# How the gap of the three-row armchair ribbon responds to change

An armchair graphene ribbon with $N=3$ rows of atoms has the carbon skeleton of planar poly-para-phenylene. Which changes to this narrow channel open its gap, which close it, and by how much?

## The reference ribbon

Take one $\pi$ orbital per carbon atom, orthogonal orbitals, zero site energies, hopping $-t$ between nearest neighbours, and one electron per orbital. The assumed value is $t=$ 3 eV, so every energy below is the model's.

Rows $m=1,\dots,N$ run parallel to the ribbon axis. In each period $T=3a_{cc}$, with $a_{cc}$ the bond length, a row holds one A and one B atom, joined by a bond along the axis, called a dimer. Oblique bonds join neighbouring rows, which are spaced by $a/2$ with $a=\sqrt3\,a_{cc}$. For $N=3$, the dimers of row 2 link the rings, while those of rows 1 and 3 lie inside the rings.

With Bloch phases $e^{ikx}$ taken at the atomic positions, the amplitudes obey

$$E A_m=-t\,e^{ika_{cc}}\left[B_m+z\,(B_{m-1}+B_{m+1})\right],\qquad z=e^{-ikT/2},$$

and the conjugate relation holds for $B_m$. The missing rows impose $A_0=B_0=A_{N+1}=B_{N+1}=0$. Hence $A_m,B_m\propto\sin m\theta_p$ with $\theta_p=p\pi/(N+1)$, $p=1,\dots,N$, and

$$E_p(k)=\pm t\sqrt{1+4\cos\theta_p\cos(kT/2)+4\cos^2\theta_p}.$$

Since $\cos\theta_{N+1-p}=-\cos\theta_p$, we have $E_{N+1-p}(k)=E_p(k+2\pi/T)$. Modes $p$ and $N+1-p$ are therefore one curve of a doubled zone, folded into $|k|\le\pi/T$.

In this folded zone $\cos(kT/2)\ge0$. Modes with $\cos\theta_p\ge0$ stay at $|E|\ge t$, and those with $\cos\theta_p<0$ come closest to zero at $k=0$. For $N\ge2$ the gap is thus

$$E_g=2t\min_p|\mu_p|,\qquad \mu_p=1+2\cos\theta_p .$$

It vanishes if $\theta_p=2\pi/3$ is allowed, which requires $N=3j+2$. For $N=3$ the smallest modulus belongs to $p=3$, where $\mu_3=1-\sqrt2$:

$$E_g=2t(\sqrt2-1),$$

or 2.49 eV. The dimers contribute $+1$ to $\mu_3$ and the oblique bonds $-\sqrt2$. The gap measures the excess of the oblique contribution over the dimer contribution.

## Predictions by reasoning

Let $s=$ 0.1 be the fractional change of a hopping.

**All hoppings weakened by $s$.** Both contributions shrink in proportion, so the gap falls by $sE_g$.

**Links between rings weakened by $s$.** The normalised mode $p=3$ has weights $\tfrac14,\tfrac12,\tfrac14$ on the three rows. Weakening the row-2 dimers changes $\mu_3$ by $-s/2$ to first order. As $\mu_3$ is negative, its modulus grows, and the gap *rises* by $st$.

**Edge dimers strengthened by $s$.** Rows 1 and 3 together also carry weight $\tfrac12$. Now $\mu_3$ changes by $+s/2$, towards zero, and the gap falls by $st$.

**Rows added.** Put $u=\pi/[3(N+1)]$. In the families $N=3j$ and $N=3j+1$ the allowed phase nearest to $2\pi/3$ is $2\pi/3+u$ and $2\pi/3-u$ respectively. Expanding $\mu_p$ to second order gives

$$\frac{E_g}{t}\simeq 2\sqrt3\,u\mp u^2,$$

with the upper sign for $N=3j$. The first term equals $\pi a_{cc}/W$ if the width $W=(N+1)a/2$ is measured between the missing rows. This term alone would lower the gap by one fifth on going from $N=3$ to $N=4$. The second term lowers the starting value and raises the final one, so the predicted fall is smaller. A second added row gives $N=5$, which allows $2\pi/3$, and the gap closes. A third gives $N=6$ and reopens it.

**Edge dimers strengthened at $N=5$.** The mode with $\mu_4=0$ has weight $\tfrac14$ on each edge row. Its $\mu$ moves from zero to $s/2$, so the same change that narrows the gap at $N=3$ opens one of $st$ here.

## Calculation

**Changed dimers at $N=3$.** Let the edge dimers have hopping $\kappa t$ and the links $\lambda t$, with $\kappa,\lambda>0$. The combination of rows 1 and 3 that is odd under reflection gives $|E|=\kappa t$. The even combination couples to row 2 through

$$D=\begin{pmatrix}\kappa&\sqrt2\,z\\ \sqrt2\,z&\lambda\end{pmatrix},$$

whose singular values are $|E|/t$. The sum of their squares, $\kappa^2+\lambda^2+4$, does not depend on $k$. Their product is

$$|\kappa\lambda-2z^2|=\sqrt{\kappa^2\lambda^2+4-4\kappa\lambda\cos kT},$$

which is smallest at $k=0$, and so therefore is the smaller singular value. At $k=0$ the matrix is real and symmetric, and its eigenvalues give

$$E_g=t\left[\sqrt{(\kappa-\lambda)^2+8}-\kappa-\lambda\right]$$

for $\kappa\lambda\le2$ and $\kappa(\kappa+\lambda)\ge1$. The second condition keeps the odd level $\kappa t$ from lying lower. Both derivatives, with respect to $\kappa$ and to $\lambda$, equal $-t$ at $\kappa=\lambda=1$, as the row weights predicted. For $\kappa=1$ and $\lambda\to0$ the gap tends to $2t$, that of the separate rings.

**Added rows.** The smallest moduli occur at $p=3$ for $N=4$ and at $p=5$ for $N=6$:

$$E_g(4)=2t\left(1+2\cos\tfrac{3\pi}{5}\right),\qquad E_g(6)=2t\left|1+2\cos\tfrac{5\pi}{7}\right| .$$

These are 2.29 eV and 1.48 eV. The first added row lowers the gap by 7.79 %, less than one fifth.

**Changed edges at $N=5$.** The combinations odd under reflection give a block with diagonal $(1+s,\,1)$ and off-diagonal elements $z$. The same argument with sum and product places its smallest singular value at $k=0$, and

$$E_g=t\left[2+s-\sqrt{4+s^2}\right].$$

The even modes had $|E|\ge(\sqrt3-1)t$ before the change. By Weyl's inequality their singular values move by at most $s$, so they remain above the edge of this gap.

The fractional change $s$ of the dimer hoppings is varied in the plot, with $t=$ 3 eV held fixed and all other hoppings unchanged. At $N=3$ the gap rises when the links are weakened and falls when the edge dimers are strengthened. At $N=5$ the same strengthening of the edge dimers opens the gap from zero.

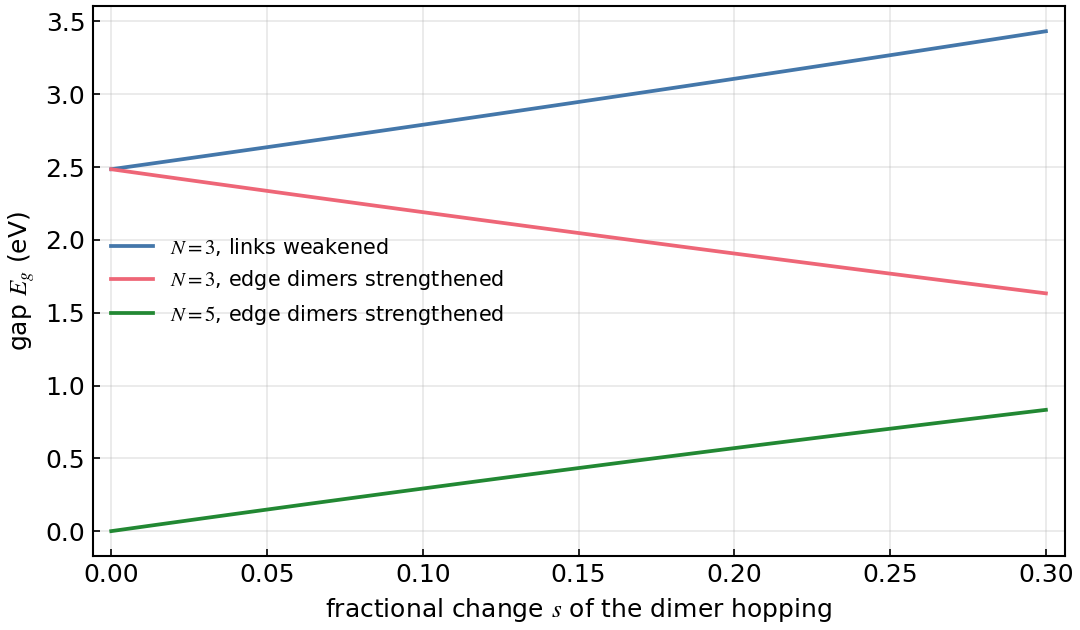

The table gives the shifts in eV. The last row is measured from the closed gap at $N=5$, the others from the unchanged $N=3$ ribbon.

| Change | Reasoned shift | Calculated shift |
|---|---|---|
| All hoppings weakened by $s$ | −0.249 | −0.249 |
| Links weakened by $s$ | 0.300 | 0.305 |
| Edge dimers strengthened by $s$ | −0.300 | −0.295 |
| One row added | −0.207 | −0.193 |
| Two rows added | −2.49 | −2.49 |
| Three rows added | −1.03 | −1.00 |
| Edge dimers strengthened by $s$, at $N=5$ | 0.300 | 0.293 |

Each reasoned shift has the calculated sign and agrees with the calculated size to within a tenth. At $N=3$, slightly weakening a class of bonds can thus move the gap either way: it widens the gap for dimers and narrows it for the oblique bonds, whose contribution is larger. The closed gap of the family $N=3j+2$ rests on the premise of equal hoppings, since a change confined to the edge dimers opens it at $N=5$.